# Which neon orbitals for which energy?

Remove a spin-up 1s electron from neon, but keep the orbitals fixed. The three candidate sets come from Hartree–Fock calculations at occupations $n=1$, $1/2$ and $0$; half an electron is a computational device, not a state of the atom. The curves interpolate between the three 1s eigenvalues.

## Total energies

1. **Each curve touches zero once, with a flat base.** There the orbitals are optimal, so a small change in $n$ costs energy only at second order. Yellow suits the atom, salmon the core-hole ion.

2. **Halving the distance roughly quarters the cost.** Follow yellow from its zero to $n=0.5$, then to $n=0$: about 6 eV, then more than 23 eV.

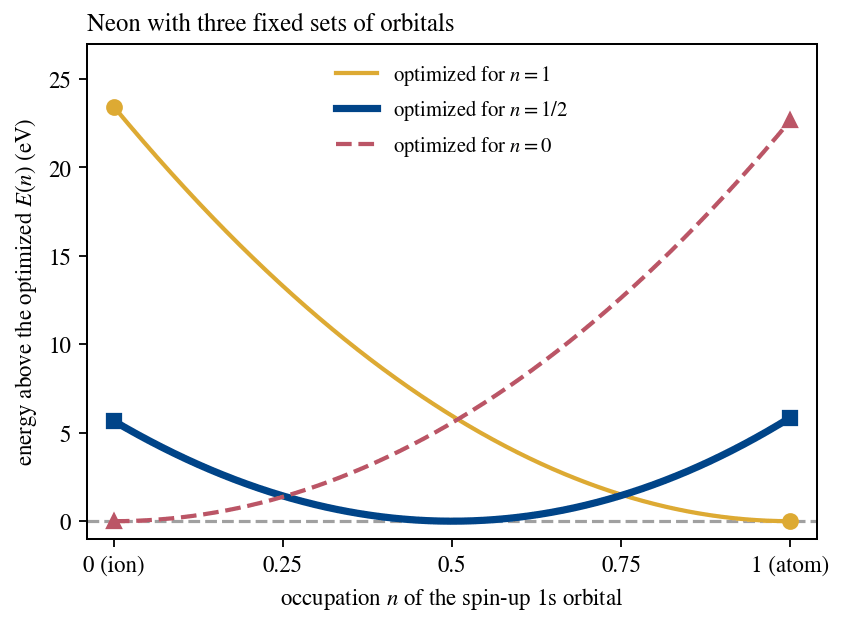

## The binding energy

3. **Now subtract the right marker from the left.** The binding energy is $E(0)-E(1)$, so this difference is its error relative to separately optimized orbitals. Yellow overshoots by about 23 eV; salmon undershoots by nearly as much.

4. **The blue squares almost cancel.** Blue is exact for neither atom nor ion, yet it gives the best difference, because its two errors are nearly equal. The slightly higher square tells you the sign of what remains: blue's binding energy is a little too low.